# Lateral trap position from forward and reverse drain bias

A single oxide trap switches the drain current of a small transistor between two levels. The mean times spent in the two levels fix the trap's energy relative to the electrons in the channel beneath it. A drain bias changes this energy difference by an amount that depends on where the trap sits. Comparing the change for the two directions of drain bias gives the lateral position $y$ of the trap, and the sum of the two changes gives its depth $x$.

## Conventions and premises

- The device is an nMOSFET with channel length $L$ and oxide thickness $t$. The coordinate $y$ runs from the forward source ($y=0$) to the forward drain ($y=L$). The depth $x$ runs from the Si/SiO₂ interface ($x=0$) to a metal gate ($x=t$).
- "Forward" and "reverse" differ by an exchange of source and drain. In both cases $V_G$ and $V_D\ge 0$ are measured from the terminal that acts as source, the body is tied to that terminal, and $V_G$ is the same.
- $q>0$ is the elementary charge, and energies are electron energies.
- $\tau_c$ is the mean time the trap stays empty before it captures an electron. $\tau_e$ is the mean time it stays filled before it emits one. We write $\ell=\ln(\tau_c/\tau_e)$.
- The trap exchanges electrons with the channel at its own $y$ and not with the gate. The channel electrons there are in local equilibrium at the lattice temperature $T$, with quasi-Fermi level $E_F(y)=E_F(0)-qV(y)$. The channel voltage $V$ is zero at the source and $V_D$ at the drain.
- Mobility, width, oxide thickness and threshold voltage do not depend on $y$. The potential varies slowly enough along $y$ that the oxide can be treated as one-dimensional in $x$ at each $y$.
- The channel is in strong inversion, with a surface potential that follows the channel voltage: $\psi_s(y)=\psi_0+V(y)$. Problem 5 relaxes this premise.

## Problem 1: From dwell times to an energy

Express $\ell$ through the trap level $E_T$ and the local quasi-Fermi level.

**Solution.** In a long record the trap is filled for the fraction

$$f=\frac{\tau_e}{\tau_c+\tau_e},\qquad\text{so}\qquad \frac{\tau_c}{\tau_e}=\frac{1-f}{f}.$$

The trap holds either no extra electron or one. Let $E_T$ be the energy needed to add the electron, and let $g_0$ and $g_1$ be the internal statistical weights of the empty and filled states, both independent of the applied voltages. In equilibrium with a reservoir at $E_F$, the two states have probabilities in the ratio

$$\frac{1-f}{f}=\frac{g_0}{g_1\,e^{-(E_T-E_F)/kT}}.$$

By the premise of local equilibrium, the reservoir is the channel at the trap's own $y$. Taking the logarithm gives

$$\ell=\frac{E_T-E_F(y)}{kT}+\ln\frac{g_0}{g_1}.$$

The last term is a constant. It cancels when two values of $\ell$ at the same temperature are subtracted. A rise of $\ell$ therefore measures how far the trap level has moved up relative to the local quasi-Fermi level.

## Problem 2: What a local channel voltage does to the trap

The channel voltage below the trap goes from $0$ to $V$ while the gate voltage stays fixed. By how much does $\ell$ change?

**Solution.** Two energies move, and their difference counts.

*The quasi-Fermi level.* By definition of $V$, it changes by $-qV$.

*The trap level.* It follows the electrostatic potential at the trap, $E_T=\text{const}-q\varphi(x)$. In an oxide without charge the potential is linear between its boundary values $\psi_s$ at the interface and $\varphi_G$ at the gate:

$$\varphi(x)=\psi_s\left(1-\frac{x}{t}\right)+\varphi_G\,\frac{x}{t}.$$

Fixed oxide charge adds a term that vanishes at both boundaries. Because Poisson's equation is linear, this term does not depend on the boundary potentials and cancels from the change. With $\varphi_G$ fixed and $\psi_s$ raised by $V$,

$$\Delta\varphi=V\left(1-\frac{x}{t}\right),\qquad \Delta E_T=-qV\left(1-\frac{x}{t}\right).$$

Subtracting the change of the quasi-Fermi level leaves

$$\Delta(E_T-E_F)=-qV\left(1-\frac{x}{t}\right)+qV=qV\,\frac{x}{t},$$

$$\boxed{\Delta\ell=\frac{qV}{kT}\,\frac{x}{t}}$$

The sign is positive: both levels move down, and the trap level moves down less. A trap at the interface moves together with the channel electrons and shows no change. The deeper the trap, the more it is held by the gate, and the larger the change.

## Problem 3: The channel voltage along $y$

Find $V$ at a distance $sL$ from the acting source, with $0\le s\le1$. Take the depletion charge as constant along the channel and $0<V_D<V_{ov}$, where $V_{ov}=V_G-V_T$ is the overdrive above the threshold voltage $V_T$.

**Solution.** The inversion charge per area has magnitude $C_{ox}(V_{ov}-V)$. With mobility $\mu$ and width $W$, the magnitude of the current is

$$I=\mu WC_{ox}\,(V_{ov}-V)\,\frac{dV}{dy}.$$

Since $V$ is the quasi-Fermi voltage, this expression contains drift and diffusion. The current is the same at every $y$. Integrating from the source to $sL$, and dividing by the integral over the full channel, gives

$$V_{ov}V-\frac{V^2}{2}=s\left(V_{ov}V_D-\frac{V_D^2}{2}\right).$$

The root that vanishes at $s=0$ is

$$V(s)=V_{ov}-\sqrt{(1-s)V_{ov}^2+s(V_{ov}-V_D)^2}.$$

Expanding in $V_D$ at fixed $V_{ov}$,

$$V(s)=sV_D-\frac{s(1-s)}{2}\,\frac{V_D^2}{V_{ov}}+O(V_D^3).$$

The linear regime means keeping the first term, $V(s)=sV_D$. The second term is used in Problem 8.

## Problem 4: Position and depth from two rises

Let $\delta_F$ and $\delta_R$ be the rises of $\ell$ above its value at $V_D=0$ when $V_D$ is applied forward and reverse. Find $y$ and $x$ in the linear regime.

**Solution.** In the forward direction the trap lies at the fraction $s=y/L$ from the acting source. After the exchange it lies at $1-y/L$. Problems 2 and 3 give

$$\delta_F=\frac{qV_D}{kT}\,\frac{x}{t}\,\frac{y}{L},\qquad
\delta_R=\frac{qV_D}{kT}\,\frac{x}{t}\left(1-\frac{y}{L}\right).$$

At $V_D=0$ the two connections are the same state of the device, so both rises start from the same reference. Adding them removes $y$, and dividing by the sum removes the depth:

$$\boxed{\frac{y}{L}=\frac{\delta_F}{\delta_F+\delta_R}},\qquad
\boxed{\delta_F+\delta_R=\frac{qV_D}{kT}\,\frac{x}{t}}$$

The first formula needs $x>0$, since both rises vanish for a trap at the interface. A trap near the forward source has a small $\delta_F$ and a large $\delta_R$. A trap in the middle has equal rises.

The position formula contains neither $T$ nor $t$. Any factor common to both rises drops out of it. The depth formula has no such protection, as the next problem shows.

## Problem 5: A surface potential that follows incompletely

Suppose the surface potential changes by $rV$ instead of $V$, with a constant $0<r\le1$. Which of the two results changes?

**Solution.** In Problem 2 the potential at the trap now changes by $rV(1-x/t)$, while the quasi-Fermi level still changes by $-qV$. Hence

$$\Delta\ell=\frac{qV}{kT}\left[1-r\left(1-\frac{x}{t}\right)\right].$$

The channel voltage keeps its linear form at leading order. For an inversion charge $Q(V)$ that is continuous with $Q(0)\neq0$, constant current requires $\int_0^{V}Q\,dV'=s\int_0^{V_D}Q\,dV'$. For small $V_D$ this becomes $Q(0)V=sQ(0)V_D$.

Both rises therefore carry the same bracket, and $y/L=\delta_F/(\delta_F+\delta_R)$ stays as it was. The depth formula returns an apparent depth $x_a$ with

$$\frac{x_a}{t}=1-r\left(1-\frac{x}{t}\right),\qquad x=t-\frac{t-x_a}{r}.$$

Since $x_a-x=(1-r)(t-x)\ge0$, the apparent depth is too large whenever $r<1$ and the trap lies inside the oxide.

## Problem 6: Replacing the reference at zero drain bias

At $V_D=0$ the drain current is zero whether the trap is filled or empty, so it shows no steps and gives no $\tau_c$ or $\tau_e$. Obtain $\delta_F$ and $\delta_R$ from readings at $V_D/2$ and $V_D$.

**Solution.** Call the four readings of $\ell$

- $F_1$ and $F_2$: forward, at $V_D/2$ and $V_D$;
- $R_1$ and $R_2$: reverse, at $V_D/2$ and $V_D$.

With $\ell_0$ the value at zero drain bias, the linear regime gives

$$F_1=\ell_0+\tfrac12\delta_F,\quad F_2=\ell_0+\delta_F,\quad R_1=\ell_0+\tfrac12\delta_R,\quad R_2=\ell_0+\delta_R.$$

The sum $S=\delta_F+\delta_R$ and the difference $D=\delta_R-\delta_F$ follow as

$$S=2(F_2+R_2-F_1-R_1),\qquad D=R_2-F_2.$$

The reference cancels from both. Since $\delta_F=(S-D)/2$,

$$\frac{y}{L}=\frac12\left(1-\frac{D}{S}\right),\qquad \frac{x}{t}=\frac{kT}{qV_D}\,S.$$

The reference itself is $\ell_0=F_1+R_1-\tfrac12(F_2+R_2)$. There are four readings and three unknowns, which leaves one test of the model: $D_1=2(R_1-F_1)$ must agree with $D$ within the counting error.

## Problem 7: Counting error

Each reading comes from $N$ empty and $N$ filled dwell times. The dwell times are independent and exponentially distributed. Find the standard deviations of $y$ and $x$ to leading order in $1/N$.

**Solution.** An exponential distribution has a standard deviation equal to its mean. The average of $N$ dwell times then has the relative error $1/\sqrt N$, and its logarithm has the variance $1/N$ to leading order. Each $\ell$ contains two such logarithms, so its variance is $2/N$.

The four readings are independent. This gives

$$\sigma_S^2=4\cdot4\cdot\frac2N=\frac{32}{N},\qquad \sigma_D^2=2\cdot\frac2N=\frac4N.$$

The covariance of $S$ and $D$ is zero, because $F_2$ and $R_2$ enter $S$ with equal signs and $D$ with opposite signs. The derivatives of $y/L$ are $-1/(2S)$ with respect to $D$ and $D/(2S^2)$ with respect to $S$. Therefore

$$\sigma_y=\frac{L}{S\sqrt N}\sqrt{1+\frac{8D^2}{S^2}},\qquad
\sigma_x=t\,\frac{kT}{qV_D}\sqrt{\frac{32}{N}}.$$

At fixed $S$ and $N$ the lateral error is smallest for $D=0$, a trap in the middle of the channel. At fixed $D/S$ it grows as $1/S$, so a shallow trap needs more events than a deep one.

## Problem 8: Error from the curved channel voltage

Apply the four-reading formulas to a channel voltage that includes the $V_D^2$ term of Problem 3. Find the errors of position and depth to first order in $\varepsilon=V_D/V_{ov}$, with $r=1$.

**Solution.** Let $s=y/L$. The second-order term contains $s(1-s)$, which does not change when $s$ is replaced by $1-s$. It therefore lowers the forward and the reverse voltage equally:

$$V_F=sV_D-\frac{s(1-s)}{2}\frac{V_D^2}{V_{ov}},\qquad
V_R=(1-s)V_D-\frac{s(1-s)}{2}\frac{V_D^2}{V_{ov}}.$$

It cancels from $D$. In $S$, the value at $V_D/2$ carries a quarter of the quadratic term, which leaves three quarters in the difference. With $S_0=(qV_D/kT)(x/t)$,

$$S=S_0\left[1-\tfrac32\,\varepsilon s(1-s)\right],\qquad D=S_0(1-2s).$$

Inserting these into the formulas of Problem 6 gives

$$\left(\frac yL\right)_{\rm est}=s-\tfrac34\,\varepsilon\,s(1-s)(1-2s),\qquad
x_{\rm est}=x\left[1-\tfrac32\,\varepsilon s(1-s)\right].$$

The estimate is displaced towards the nearer end of the channel, and the depth comes out too small. The first-order displacement vanishes at both ends and in the middle.

## Problem 9: A short nMOSFET with a thin oxide

A model nMOSFET has $L$ = 100 nm and an SiO₂ layer with $t$ = 2 nm. It is read at $T$ = 300 K and one fixed $V_G$, with drain biases of 25 mV and $V_D$ = 50 mV in each direction. Every reading rests on $N$ = 10000 empty and equally many filled dwell times. The given ratios $\tau_c/\tau_e$ are:

| Direction | at $V_D/2$ | at $V_D$ |
|---|---|---|
| forward | 1.35 | 1.51 |
| reverse | 1.57 | 2.06 |

Locate the trap and state the errors. For the curvature, use an assumed overdrive of 0.5 V. For the depth, also find the effect of an assumed following factor $r$ = 0.9.

**Solution.**

*Test of the model.* The logarithms give $D$ = 0.311 from the readings at $V_D$ and $D_1$ = 0.302 from those at $V_D/2$. The variance of $D_1$ is $4\cdot4/N$, so the difference $D-D_1$ has the standard deviation $\sqrt{20/N}$ = 0.045. The two values agree within it.

*The two rises.* The sum is $S$ = 0.767. The reference is $\ell_0$ = 0.184, which corresponds to $\tau_c/\tau_e$ = 1.20 at zero drain bias. The rises above it are $\delta_F$ = 0.228 and $\delta_R$ = 0.539.

The reverse line climbs more steeply than the forward line from their common value $\ell_0$ at zero drain bias. The plot shows $\ell$ against drain bias in the linear regime, together with the four readings, at $T$ = 300 K and fixed $V_G$. The lines pass through the readings at $V_D$ by construction, and those at $V_D/2$ lie close to them.

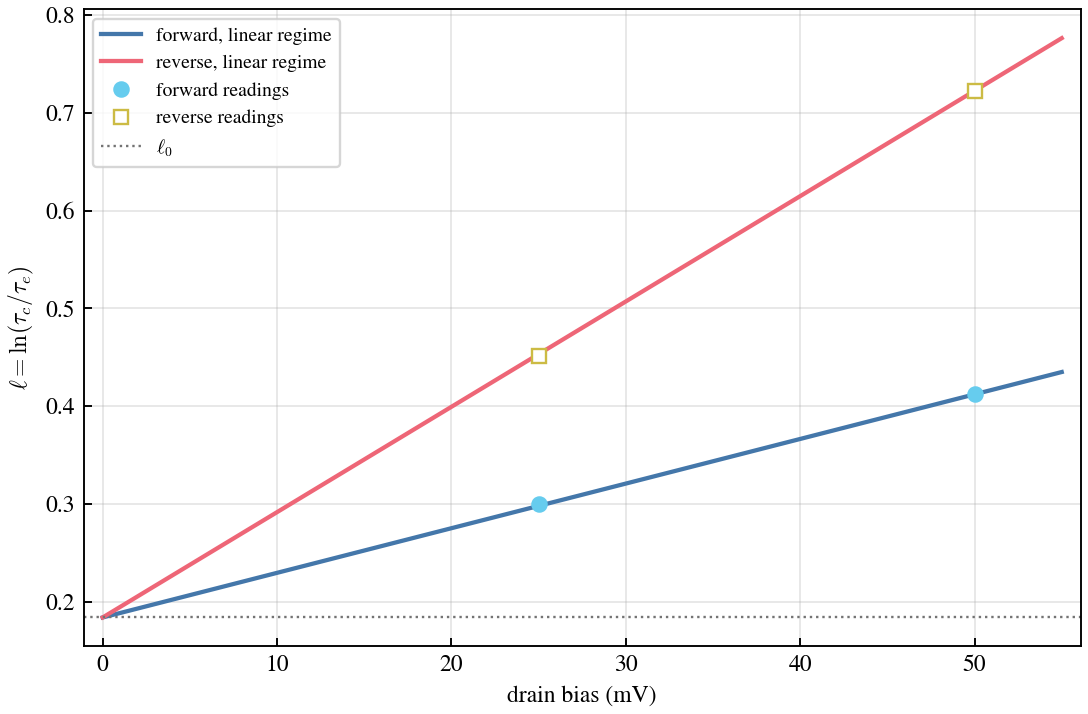

*Lateral position.*

$$\frac yL=\frac{\delta_F}{\delta_F+\delta_R}$$

gives $y/L$ = 0.298, or $y$ = 29.8 nm from the forward source. The counting error is $\sigma_y$ = 2.0 nm. The trap lies in the source half of the channel, as the smaller forward rise shows.

*Depth.* Here $qV_D/kT$ = 1.93. Dividing $S$ by this number gives $x/t$ = 0.397, or $x$ = 0.793 nm from the interface. The counting error is $\sigma_x$ = 0.058 nm.

*Curvature.* With the assumed overdrive, $\varepsilon$ = 0.100. Evaluated at the estimated position, the first-order formulas of Problem 8 give a displacement of 0.63 nm towards the source and a depth that is too small by 0.025 nm. Both are smaller than the respective counting errors.

*Incomplete following.* With the assumed $r$, the value found above is the apparent depth $x_a$, and the depth becomes $x=t-(t-x_a)/r$ = 0.659 nm. This correction exceeds the counting error of the depth. The lateral position does not change.

*Result.* The trap of the model device sits at $y$ = 29.8 ± 2.0 nm from the forward source. Its depth is 0.793 ± 0.058 nm if the surface potential follows the channel voltage fully. The errors are one standard deviation from counting.